RADIUS OF CURVATURE AND THE FIRST EDGE OF AN OUTWARD-MOVING FRONT

STUDENT: A rounded cavity in silicon opens outward under KOH. A growing circle gets flatter as it grows, so why should a growing cavity ever develop a sharp edge?

LECTURER: Because the etch rate depends on direction. Here is the claim. Let θ be the angle of the front's normal, F(θ) the normal rate and ρ₀(θ) the initial radius of curvature. While the front is smooth,

  ρ(θ,t) = ρ₀(θ) + [F(θ) + F″(θ)] t.

If F + F″ is negative for some θ, the first edge forms at

  t* = minimum of ρ₀/|F + F″| over those θ with F + F″ < 0.

If F + F″ ≥ 0 for every θ, no edge forms.

STUDENT: Under what premises?

LECTURER: Three.

(1) The problem is two-dimensional. F depends on θ alone, is positive, has period 2π and is twice continuously differentiable.

(2) The initial cavity is convex and bounded, with a smooth boundary and a continuous ρ₀(θ) > 0. The origin lies inside it.

(3) The front is the zero level of φ(x,t), with φ < 0 inside the cavity, and φ is the viscosity solution of ∂φ/∂t + F|∇φ| = 0.

As conventions, n = (cos θ, sin θ) points from the cavity into the silicon, and τ = (−sin θ, cos θ) is the tangent. A prime means a derivative with respect to θ at fixed t, so n′ = τ and τ′ = −n. Arc length s runs counterclockwise, and ρ = ds/dθ is positive on a convex front.

STUDENT: Then start with the radius. What do you follow in time, a point of the wall?

LECTURER: A normal direction. Let X(θ,t) be the front point whose normal is n(θ), and define the support function

  h(θ,t) = X·n.

This is the distance from the origin to the tangent line with normal n. Differentiate:

  h′ = X′·n + X·τ = X·τ.

The first term vanishes because X′ is tangent to the front. We now know both components of X:

  X = h n + h′ τ.

Differentiate once more:

  X′ = h′n + hτ + h″τ − h′n = (h + h″) τ.

Since X′ = (ds/dθ) τ, the radius of curvature is ρ = h + h″.

STUDENT: That is geometry at one instant. When time passes, the point with normal n(θ) may slide along the wall. Doesn't that spoil the rate?

LECTURER: Sliding is tangential, and h needs the normal component. Since φ(X(θ,t),t) = 0 at all times,

  ∂φ/∂t + ∇φ·∂X/∂t = 0.

Insert ∂φ/∂t = −F|∇φ| and ∇φ = |∇φ| n. This leaves n·∂X/∂t = F(θ). At fixed θ the vector n is constant, so ∂h/∂t = n·∂X/∂t = F(θ). The right side does not depend on time, hence

  h(θ,t) = h₀(θ) + F(θ) t.

Apply the operation h + h″ to both sides, and the radius law follows.

STUDENT: For a circle with constant F you get ρ = ρ₀ + Ft, as I expected. But the perimeter of a cavity that grows outward must increase. How can ρ shrink anywhere?

LECTURER: The perimeter is the integral of ρ over θ. The integral of F″ over a full period is zero, so the perimeter grows at the rate ∫F dθ, which is positive. That fixes the sum over all directions and leaves the sign of F + F″ at a single direction free. Where F has a sufficiently curved maximum, −F″ exceeds F and the radius shrinks there.

STUDENT: Now the edge. You assumed a smooth front to get the law, and then you use the law to find where smoothness ends. That looks circular.

LECTURER: It would be, so we need a description of the front that survives an edge. Hopf's formula supplies one. For a convex, Lipschitz initial function φ₀ and a continuous Hamiltonian H, the viscosity solution is

  φ(x,t) = sup over p of [p·x − φ₀*(p) − t H(p)],
  φ₀*(p) = sup over y of [p·y − φ₀(y)].

Our Hamiltonian is H(p) = |p|F(θ), with θ the direction of p. Choose φ₀(x) = max over θ of [x·n(θ) − h₀(θ)], which is convex and Lipschitz and vanishes on the initial front.

STUDENT: And what does that give for the cavity?

LECTURER: An intersection of half-planes:

  W(t) = {x : x·n(θ) ≤ h₀(θ) + F(θ)t for every θ}.

To prove it, first take p = n(θ). The definition of φ₀ gives φ₀(y) ≥ y·n − h₀, so φ₀*(n) ≤ h₀. The initial front point with normal n has φ₀ = 0 and y·n = h₀, so φ₀*(n) ≥ h₀ as well. Thus φ₀*(n) = h₀, and φ(x,t) ≤ 0 forces x·n ≤ h₀ + Ft for every θ.

Conversely, let x satisfy all these inequalities and take p = qn with q ≥ 0. The same front point gives φ₀*(qn) ≥ q h₀. The bracket in Hopf's formula is then at most q(x·n − h₀ − Ft) ≤ 0, so φ(x,t) ≤ 0.

STUDENT: So each tangent line moves at its own rate, and the cavity is whatever lies behind all of them.

LECTURER: Yes. From here on, h = h₀ + Ft and X = hn + h′τ are defined by these formulas for all t, smooth front or not. The question becomes which lines still touch W(t).

STUDENT: Here is my main objection. You look at ρ, which compares neighbouring normals. Couldn't two distant parts of the front cross before any ρ reaches zero?

LECTURER: Suppose ρ > 0 for every θ at time t. Pick one direction θ₁ and measure the gap between the point X(θ₁,t) and each moving line:

  g(θ) = h(θ,t) − X(θ₁,t)·n(θ).

Because n″ = −n, the gap obeys g″ + g = h″ + h = ρ(θ,t). At θ₁ we have g = 0 and g′ = 0. The solution of this equation is

  g(θ) = ∫ from θ₁ to θ of ρ(s,t) sin(θ − s) ds.

For 0 < |θ − θ₁| ≤ π this is positive: when θ > θ₁ the sine is positive inside the interval, and when θ < θ₁ both the sine and the direction of integration change sign. These angles cover the whole circle. So X(θ₁,t) belongs to W(t) and touches one line, the one with normal n(θ₁). No distant line has cut it off.

STUDENT: That covers the points X(θ₁,t). Could W(t) have other boundary points?

LECTURER: Take any boundary point x. It must touch some line, because if all inequalities were strict, continuity in θ on the closed circle would leave a neighbourhood of x inside W(t). Say it touches at θ₁. Then h(θ,t) − x·n(θ) is nonnegative and has a minimum of zero at θ₁. Its value and first derivative vanish there, so x·n = h and x·τ = h′, which means x = X(θ₁,t). Each boundary point therefore has one normal, and there is no edge while ρ > 0 for every θ.

STUDENT: How long does that last?

LECTURER: Where F + F″ ≥ 0, ρ never falls below ρ₀. Where F + F″ < 0, ρ reaches zero at the time ρ₀/|F + F″|. The earliest such time is t*. It is attained at some θ*, because −(F + F″)/ρ₀ is continuous on the circle and has a maximum, which is 1/t*.

STUDENT: Why restrict the minimum? With the absolute value in place, I could search over all θ.

LECTURER: A direction with F + F″ > 0 would then offer the time ρ₀/(F + F″), at which its radius has doubled. That is no edge, so such directions stay out of the search.

STUDENT: Fine, but ρ = 0 could be a passing moment of infinite curvature. Why must a real edge follow?

LECTURER: At θ* the law reads ρ = ρ₀(1 − t/t*), which is negative for every t > t*. Suppose the line with normal n(θ*) still touched W(t) at a point x. Then g(θ) = h(θ,t) − x·n(θ) would have a minimum of zero at θ*, so g″ ≥ 0 there. But g″ = ρ − g = ρ < 0. The contradiction shows that this line has lost contact.

W(t) is closed and bounded, so it still has a point x farthest along n(θ*). The origin satisfies every inequality strictly, since h ≥ h₀ > 0. Under that condition, and with h continuous in θ, the normals of a convex set at x are the nonnegative combinations of the normals of the lines touching x. So n(θ*) is such a combination without being one of the touching normals itself. At least two lines with different normals must pass through x, and W(t) lies behind both. That is an edge, and the normals between those two are missing from the smooth parts of the front.

STUDENT: Does the edge appear with a finite turning angle?

LECTURER: Let θ* be an isolated zero of ρ at t*, and let all other zeros at that time be isolated too. The integral for g is then still positive away from θ₁, so at t* each boundary point touches one line. As t falls to t*, the two normals that enclose n(θ*) tend to normals touching one common point. They must coincide, and so they close on θ*. The edge opens from zero turning angle at θ*.

STUDENT: Show me numbers for the silicon cavity. I expect the edge exactly where F is largest.

LECTURER: Take a model of the cavity in cross-section, with the initial support function

  h₀ = R[1 + b cos 2(θ − δ)],

where R = 2000 nm, b = 0.25 and δ = 15°. For KOH take an assumed four-fold rate,

  F = F₀(1 + a cos 4θ),

with assumed F₀ = 20 nm/s and assumed a = 0.2. The times below belong to this model. Two derivatives give

  ρ₀ = R[1 − 3b cos 2(θ − δ)],
  F + F″ = F₀(1 − 15a cos 4θ).

Since 3b < 1 and a < 1, both ρ₀ and F are positive, as the premises require.

STUDENT: Where is F + F″ negative?

LECTURER: Where cos 4θ > 1/(15a). That gives four windows, centred on 0°, 90°, 180° and 270°, each with a half-width of 17.6°. F + F″ repeats every quarter turn. A quarter turn changes the sign of the cosine in ρ₀, and that cosine is positive throughout the window at 0°, because the half-width plus δ is less than 45°. So ρ₀ is smaller in the window at 0° than at the matching angles in the window at 90°, and the latter cannot supply the minimum. A half turn changes neither function, so the window at 180° repeats the one at 0°.

STUDENT: And inside the window at 0°?

LECTURER: Write G = F + F″. The ratio ρ₀/|G| = −ρ₀/G has the derivative −N/G², with

  N = ρ₀′G − ρ₀G′.

Further, N′ = ρ₀″G − ρ₀G″. In this window ρ₀″ > 0, G < 0 and G″ > 0, so N′ < 0 and N has at most one zero. At θ = 0, G′ = 0 while ρ₀′ and G are negative, so N > 0. At the upper end of the window G = 0 and G′ > 0, so N < 0. The one zero lies between them and marks the minimum:

  θ* = 4.15°.

Compare three directions:

  θ = 0° (largest F): ρ₀ = 701 nm, F + F″ = −40 nm/s, ratio 17.5 s
  θ = θ*: ρ₀ = 606 nm, F + F″ = −37.5 nm/s, ratio 16.2 s
  θ = δ (smallest ρ₀): ρ₀ = 500 nm, F + F″ = −10 nm/s, ratio 50 s

STUDENT: So the edge starts neither at the fastest direction nor at the initially sharpest one.

LECTURER: It starts between them, where the ratio of the two functions is smallest. In this model the first edges form at t* = 16.2 s, at the normal angle 4.15° and, by the half-turn symmetry, on the opposite wall at the same moment. By then the tangent line at θ* has advanced F(θ*)t* = 385 nm into the silicon.

Whereas the initial radius of curvature is smallest at θ = δ, the radius at t* is smallest at θ*, where it just reaches zero. The curves show ρ(θ,t) around the window at 0° for t = 0, t*/2 and t*, with R = 2000 nm, b = 0.25, δ = 15°, F₀ = 20 nm/s and a = 0.2 held fixed. Between these times the minimum moves from δ towards the direction of largest F, but it has not arrived there when the edge forms.

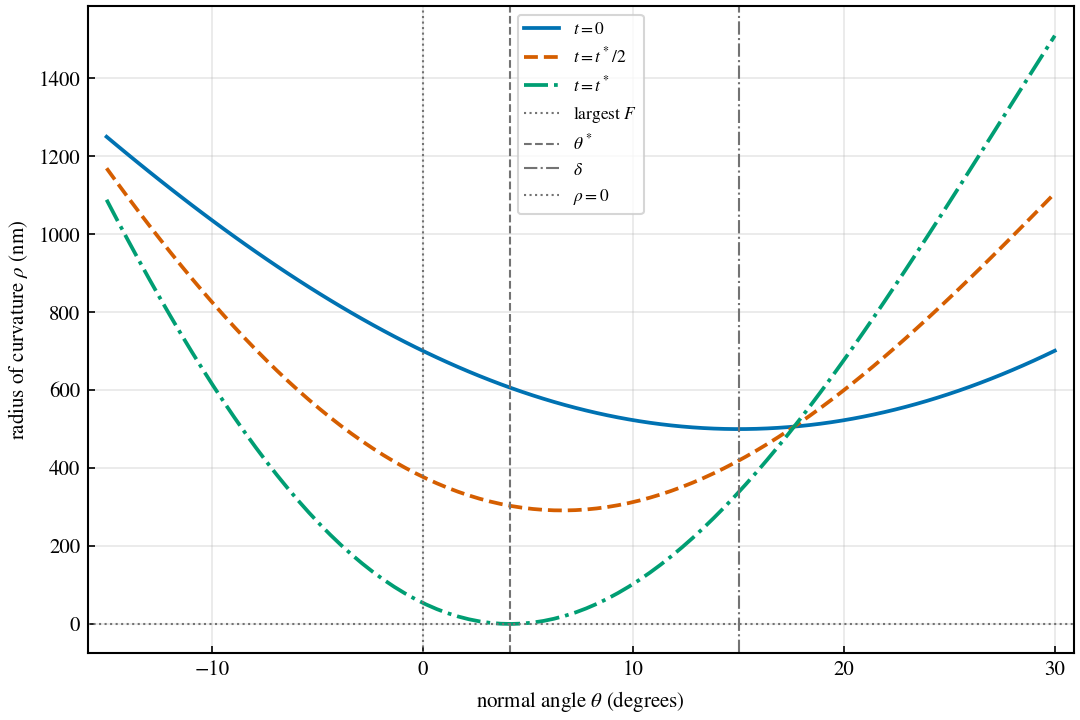

